COUPLING COEFFICIENTS AND EXTERNAL Q OF A BAND-PASS FILTER FROM ITS LOW-PASS PROTOTYPE

Statement

Let g₀, g₁, …, gₙ₊₁ be the element values of a lossless low-pass ladder with n ≥ 2 reactive elements and band edge Ω = 1. A chain of n lossless resonators, all tuned to ω₀ and coupled to nearest neighbours, has the power transmission of that ladder at

Ω = x/F, x = ω/ω₀ − ω₀/ω,

if its coupling coefficients and external quality factors are

k(i,i+1) = F/√(gᵢ gᵢ₊₁), i = 1, …, n−1,
Qe1 = g₀g₁/F, Qen = gₙgₙ₊₁/F. (1)

Here F = (ω₂ − ω₁)/ω₀ is the fractional bandwidth between the band edges ω₁ and ω₂, and ω₀ = √(ω₁ω₂).

Premises and conventions

Time dependence is exp(jωt), and amplitudes are rms values.

Prototype. The elements g₁ to gₙ are alternately shunt capacitances and series inductances, in normalised units. The termination g₀ is a resistance if g₁ is a shunt capacitance and a conductance if g₁ is a series inductance. The same rule links gₙ₊₁ to gₙ.

Band-pass chain. Resonator i is a parallel circuit of Cᵢ and Lᵢ with LᵢCᵢ = 1/ω₀². Its susceptance slope parameter is bᵢ = (ω₀/2) dBᵢ/dω at ω₀, where Bᵢ is its susceptance. Neighbours are joined by ideal admittance inverters: the currents entering the two ports are jJ times the voltage at the opposite port, with J real and independent of frequency. The end nodes carry the source conductance G₁ and the load conductance Gₙ, also independent of frequency. The definitions are

k(i,i+1) = J(i,i+1)/√(bᵢbᵢ₊₁), Qe1 = b₁/G₁, Qen = bₙ/Gₙ. (2)

Distributed resonators. Each is represented by a single mode near ω₀, its susceptance is kept to first order in (ω − ω₀)/ω₀, and couplings and terminations are taken as constant over the band. This is the narrow-band premise.

Proof, step 1: the prototype as a chain

Let xᵢ be the voltage across element i if it is a shunt capacitance, and the current through it if it is a series inductance. Kirchhoff's current law at a capacitance and his voltage law around an inductance have the same form:

jΩ gᵢ xᵢ = xᵢ₋₁ − xᵢ₊₁, 1 < i < n.

At the input, a voltage source e with series resistance g₀ delivers the current (e − x₁)/g₀ to a shunt capacitance. In the dual case, a current source e with parallel conductance g₀ applies the voltage (e − x₁)/g₀ to a series inductance. The output termination takes xₙ/gₙ₊₁ in both cases. Hence

jΩ g₁x₁ = (e − x₁)/g₀ − x₂,
jΩ gₙxₙ = xₙ₋₁ − xₙ/gₙ₊₁.

Put xᵢ = jⁱ⁻¹ aᵢ/√gᵢ and divide equation i by jⁱ⁻¹√gᵢ. The neighbour terms acquire the factors 1/j = −j and −j, so that both become +j when moved to the left-hand side. With

mᵢ = 1/√(gᵢgᵢ₊₁), q₁ = g₀g₁, qₙ = gₙgₙ₊₁, d = e/(g₀√g₁),

the equations become

M a = d u, (3)

where u = (1, 0, …, 0)ᵀ. The matrix M has jΩ on its diagonal, with 1/q₁ added in the first place and 1/qₙ in the last. Its elements beside the diagonal are M(i,i+1) = M(i+1,i) = jmᵢ, and all others vanish.

The available source power is |e|²/(4g₀), and the load power is |xₙ|²/gₙ₊₁. Since |xₙ|² = |aₙ|²/gₙ and |e|² = g₀²g₁|d|², their ratio is

|S₂₁|² = 4|aₙ|²/(q₁qₙ|d|²) = 4|(M⁻¹)ₙ₁|²/(q₁qₙ). (4)

Proof, step 2: the band-pass chain

The admittance of resonator i is

jωCᵢ + 1/(jωLᵢ) = jω₀Cᵢ(ω/ω₀ − ω₀/ω) = jbᵢx,

because 1/Lᵢ = ω₀²Cᵢ, and because dx/dω = 2/ω₀ at ω₀ makes bᵢ = ω₀Cᵢ. The current law at node i reads

jbᵢxVᵢ + jJ(i−1,i)Vᵢ₋₁ + jJ(i,i+1)Vᵢ₊₁ = 0,

with absent neighbours omitted. At the first node G₁V₁ is added on the left and the source current Iₛ stands on the right. At the last node GₙVₙ is added on the left.

Put Vᵢ = Uᵢ/√bᵢ and divide equation i by √bᵢ. By definitions (2), the diagonal terms are jx, the neighbour terms are jk, and the end terms are 1/Qe1 and 1/Qen. Division by F then gives

N U = [Iₛ/(F√b₁)] u. (5)

The matrix N has jx/F on its diagonal, with 1/(F Qe1) added in the first place and 1/(F Qen) in the last. Its elements beside the diagonal are jk(i,i+1)/F.

The available power is |Iₛ|²/(4G₁), and the load power is Gₙ|Vₙ|². Therefore

|S₂₁|² = 4G₁Gₙ|Vₙ|²/|Iₛ|² = 4|(N⁻¹)ₙ₁|²/(F²Qe1Qen). (6)

Proof, step 3: comparison

With Ω = x/F, the matrices M and N are equal if

k(i,i+1)/F = mᵢ, F Qe1 = q₁, F Qen = qₙ.

These conditions are equations (1). They also make the prefactors in (4) and (6) equal, so the two power transmissions agree at every pair of corresponding frequencies.

The band edges follow from x = ±F, that is, ω² ∓ Fω₀ω − ω₀² = 0. The positive roots are

ω₂ = ω₀[√(1 + F²/4) + F/2], ω₁ = ω₀[√(1 + F²/4) − F/2]. (7)

Their difference is Fω₀ and their product is ω₀², as stated. This completes the proof for the lumped chain.

For a distributed resonator, the definition of bᵢ gives Bᵢ = 2bᵢ(ω − ω₀)/ω₀ to first order. Since x = 2(ω − ω₀)/ω₀ to the same order, Bᵢ = bᵢx, and steps 2 and 3 apply to first order.

Coupling as a frequency separation

Take two neighbouring resonators without terminations. Their equations are xU₁ + kU₂ = 0 and kU₁ + xU₂ = 0. A nonzero solution requires x² = k². For k > 0 the same quadratic equations as for the band edges give

f± = f₀[√(1 + k²/4) ± k/2], k = (f₊ − f₋)/f₀, f₀ = √(f₊f₋). (8)

Thus the two resonance frequencies of an isolated lumped pair determine k.

External Q of a tapped hairpin

Model the hairpin as an unfolded, lossless, uniform line of length 2ℓ, open at both ends, with characteristic impedance Zr. Bend effects, end effects and coupling between its own arms are omitted from the model. Resonance occurs at βℓ = π/2, where β is the phase constant. A feed of resistance Z₀ is connected at distance s from the centre, with 0 < s < ℓ.

The tap sees two open lines of lengths ℓ + s and ℓ − s in parallel. Their total susceptance is

B = (1/Zr){tan[β(ℓ + s)] + tan[β(ℓ − s)]}.

At ω₀ write θ = πs/(2ℓ). The two tangents are −cot θ and +cot θ, so B = 0. Both squared secants equal 1/sin²θ. For a line without dispersion, β is proportional to ω, and ω₀ dβ/dω = π/(2ℓ). Therefore

b = (ω₀/2) dB/dω = [π/(4ℓZr)] [(ℓ + s) + (ℓ − s)]/sin²θ = π/(2Zr sin²θ).

The feed conductance is 1/Z₀, so

Qe = bZ₀ = πZ₀/(2Zr sin²θ),
s = (2ℓ/π) arcsin √[πZ₀/(2ZrQe)]. (9)

The tap exists at 0 < s < ℓ when πZ₀/(2ZrQe) < 1.

The choice of terminal on a resonator does not alter k in magnitude. Moving the terminal multiplies the mode voltage Vᵢ by a real factor r. Fixed stored energy makes bᵢ scale as 1/r², while fixed reactive coupling power makes J scale as 1/r. The ratio J/√(bᵢbᵢ₊₁) therefore keeps its magnitude. A change of its sign leaves (6) unchanged, since it can be absorbed by reversing the signs of all following amplitudes.

Numerical illustration: a three-resonator microstrip hairpin filter

The specification is f₀ = 10 GHz, F = 5 percent and an equal-ripple passband with 0.1 dB ripple. The microstrip on alumina is treated as a model line with an assumed effective relative permittivity of 6.6 and an assumed characteristic impedance of 60 Ω. The feeds have Z₀ = 50 Ω.

First find the prototype. Take g₀ = g₄ = 1, g₁ = g₃ = a and g₂ = b, where b now denotes an element value. For n = 3, with p = jΩ + 1/a and m² = 1/(ab),

det M = p(jΩp + 2m²), |(M⁻¹)₃₁| = m²/|det M|.

Equation (4) then gives

1/|S₂₁|² = (1/4)(1 + a²Ω²)[(2 − abΩ²)² + b²Ω²]
= 1 + (Ω²/4)[a²bΩ² − (2a − b)]².

The equal-ripple response is 1/|S₂₁|² = 1 + ε²Ω²(4Ω² − 3)². The Chebyshev polynomial Ω(4Ω² − 3) lies between −1 and 1 for |Ω| ≤ 1, so a ripple of A dB requires ε² = 10^(A/10) − 1. Matching coefficients gives

a²b = 8ε, 2a − b = 6ε.

Elimination of b gives a³ − 3εa² − 4ε = 0. Its coefficients change sign once, so Descartes' rule gives one positive root. The numbers are

ε = 0.1526
g₁ = g₃ = 1.0316
g₂ = 8ε/g₁² = 1.1474.

Equations (1) now give

k(1,2) = k(2,3) = F/√(g₁g₂) = 0.04596
Qe1 = Qe3 = g₁/F = 20.63.

By (7), the band edges of the lumped equivalent are 9.7531 GHz and 10.253 GHz. By (8), the spacing between adjacent hairpins is to be set so that an isolated pair resonates at 9.7728 GHz and 10.232 GHz, a separation of 459.6 MHz.

The arm length is a quarter of the guided wavelength:

ℓ = c/(4f₀√εeff) = 2.917 mm,

where c is the speed of light in vacuum and εeff is the effective relative permittivity. Equation (9) places each feed at

s = 0.473 mm

from the centre of the unfolded end resonator.

Substitution of k and Qe into (6) gives a loss of 0.100 dB at the upper band edge and 0.100 dB at Ω = 1/2, both equal to the specified ripple. The lengths are results of the model line with its assumed parameters; k and Qe depend only on the prototype and F.

The plot below shows the loss of the lumped three-resonator chain from (6) against frequency, with f₀ = 10 GHz and with k and Qe fixed at the values found above. Between the band edges the loss falls to zero at three frequencies and rises to the specified 0.1 dB at two maxima between them. It reaches the same value at both band edges and increases steeply outside them.

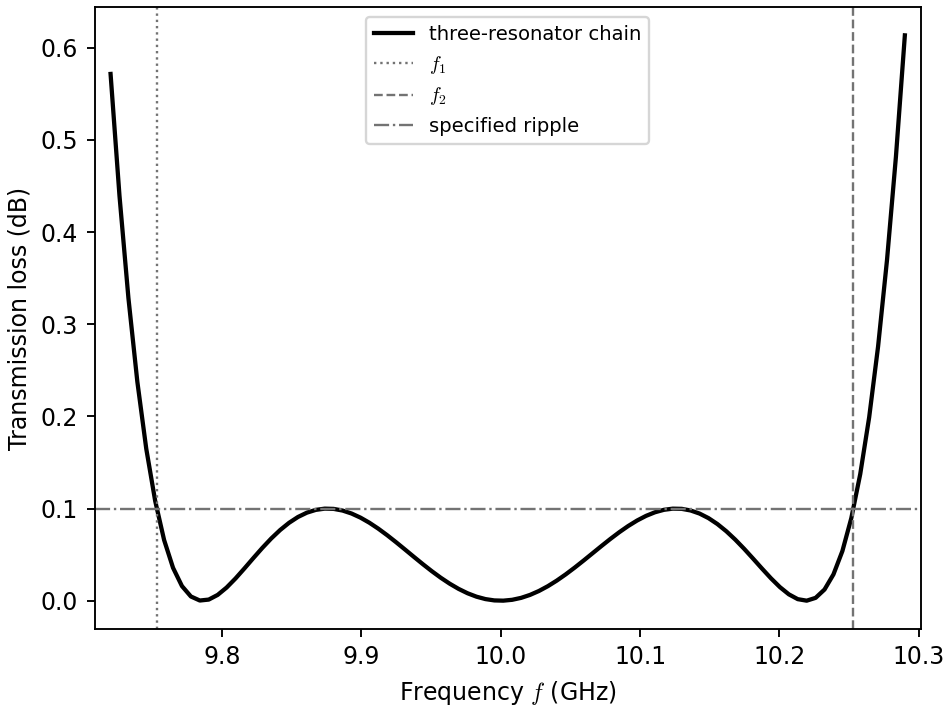

